Dear colleague,

A round, insulating void in a current-carrying film drifts against the force on the atoms, at a speed inversely proportional to its radius. Two cells of void wall suffice to obtain the speed, including its numerical factor.

Premises and signs

The film is uniform, laterally unbounded and at one temperature T. The void is a cylinder of radius R through the full film thickness h. No current enters it. Atoms move along its wall alone, and surface energy and surface mobility are isotropic. Elastic stress is left out.

Let x point along the force on the atoms, and let θ be the angle from +x, seen from the void centre. The force on a wall atom is taken to be proportional to the local electric field. F > 0 is its value in the remote field. A surface layer of thickness δ_s and diffusivity D_s then carries, per unit length of a line across the flow, the volume per time

j = M f,  M = D_s δ_s/(kT),

where f is the local force component along the wall. This is the Nernst–Einstein drift D_s f/(kT) multiplied by the layer thickness.

The curvature of a circle is the same everywhere, so with isotropic surface energy the capillary part of the chemical potential is uniform. It drives no flux, and the current-driven force remains.

The field from two functions

Write the local force as F∇u, with u → x far from the void. Charge conservation in a uniform conductor requires ∇²u = 0. Two harmonic functions are enough:

u = (r + b/r) cos θ.

No current crosses the wall, so ∂u/∂r = 0 at r = R. This gives b = R², and on the wall u = 2R cos θ. The force component in the direction of increasing θ is therefore

f = (F/R) ∂u/∂θ = −2F sin θ.

At θ = π/2 the wall runs parallel to x, and the force there has magnitude 2F and points along +x. The point θ = −π/2 has the same force by symmetry.

The two-cell model

Cut the void by a fixed plane x = 0 that passes through its centre at the instant considered. The wall now consists of a front cell (x > 0) and a rear cell (x < 0), joined by two gates at θ = ±π/2. Each gate has length h and passes the volume 2MFh per time towards the front. Let A₊ and A₋ be the void areas, seen from above, in front of and behind the plane. Atoms arriving in front fill void area there, and atoms leaving the rear open it:

dA₊/dt = −4MF,  dA₋/dt = +4MF.

The sum A₊ + A₋ is conserved. The difference changes, and this is the drift. If a circle moves rigidly by a small distance dX along x, the area in front of the central plane grows by the diameter times dX, so dA₊ = 2R dX. Hence

2R dX/dt = −4MF,  dX/dt = −2MF/R.

The minus sign says that the void moves against the atomic force. In the unbounded film the same calculation holds about each new centre, so for constant F the solution is X(t) = X(0) − 2MFt/R.

Comparison with the full wall

Two cells fix the speed once rigid motion is assumed. The full wall shows that the assumption is justified. Let v be the velocity of the wall along the normal pointing out of the void. Where the flux diverges, solid is removed and the wall moves outward, so

v = (1/R) ∂j/∂θ = −(2MF/R) cos θ.

A circle translating with velocity V along x has v = V cos θ. The two forms agree at every θ with V = −2MF/R, so the circle stays a circle and the two-cell speed is the speed of the full problem.

The cells show the same thing if the cut is moved. Put the plane through the wall points θ = ±α, with 0 < α < π. The two gates together pass 4MFh sin α, while the cut through the void has width 2R sin α. The factor sin α cancels, and every cut gives the same speed.

The sphere

For a spherical void deep inside a uniform conductor, with the same wall premises, the second function becomes cos θ/r². The insulating condition gives

u = [r + R³/(2r²)] cos θ,

and the force at the equator is 3F/2. The gate between the front and rear cells is now the whole equator, of length 2πR. It passes the volume 3πRMF per time. A rigid shift dX changes the void volume in front of the central plane by πR² dX, so

dX/dt = −3MF/R.

Local balance on the sphere gives v = −(3MF/R) cos θ, which is again rigid translation.

The two factors can be read off the gates:

Cylinder: force 2F, gate length per swept area 2h/(2Rh) = 1/R, speed 2MF/R.
Sphere: force 3F/2, gate length per swept area 2πR/(πR²) = 2/R, speed 3MF/R.

The sphere has the weaker force at its gate but twice the gate length per swept area, and so it drifts faster by the factor 3/2 at equal R, M and F.

Numbers for a model metal film

Take T = 600 K, a void radius of 100 nm and a remote field of 500 V/m. The remaining inputs are assumed parameters of the model: D_s = 10⁻¹² m²/s, δ_s = 0.3 nm, and an effective charge of magnitude 5 elementary charges with negative sign. The negative sign makes the force point along the electron flow. The results belong to this model film and not to a particular metal.

Mobility: M = 5.80 × 10⁶ nm³/(eV s)
Remote force: F = 2.50 × 10⁻⁶ eV/nm
Area moved from rear to front: 4MF = 58.0 nm²/s
Width to be swept: 2R = 200 nm
Cylinder speed: 4MF/(2R) = 0.290 nm/s
Time to drift one radius: R²/(2MF) = 345 s

The void moves against the electron flow, towards the cathode side. A cylinder of half the radius, 50 nm, moves at 0.580 nm/s under the same force. It covers its own radius in 86.2 s, a quarter of the time, because the distance is halved and the speed doubled. A sphere of radius 100 nm with the same M and F moves at 0.435 nm/s.

For your drift measurements, this suggests plotting speed against 1/R for circular voids at fixed temperature and remote field. Under the premises above the points lie on a straight line through the origin with slope 2MF. Half the slope is the product MF, so a separate value of F is needed to extract M, and a value of δ_s as well to extract D_s.

Both lines start at the origin, and the sphere's is steeper than the cylinder's by the factor 3/2. They show the drift speed against 1/R for the model film, with T = 600 K, a remote field of 500 V/m and the assumed D_s, δ_s and effective charge held fixed. The vertical line marks the radius of 100 nm used above.

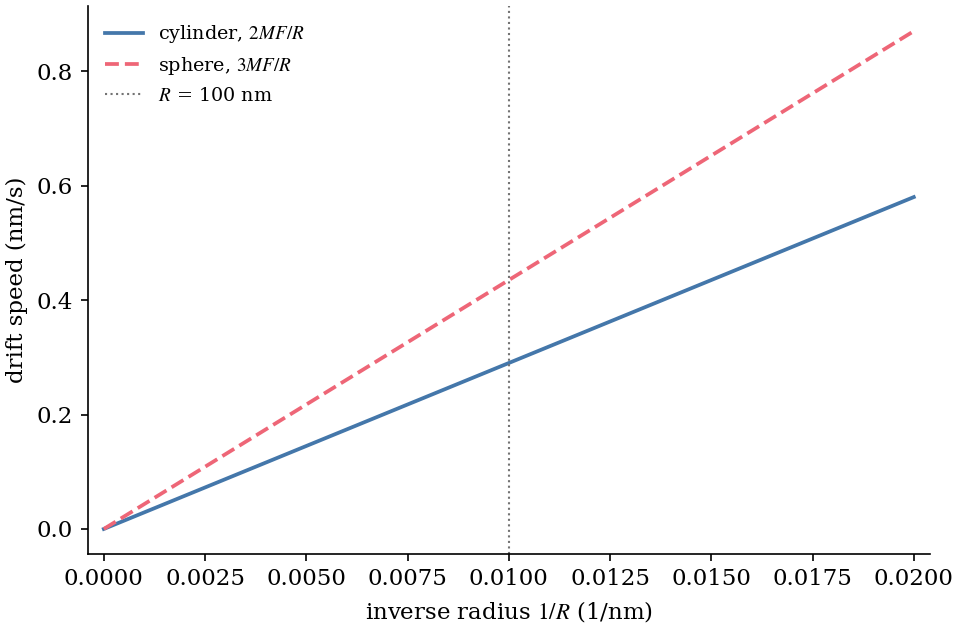

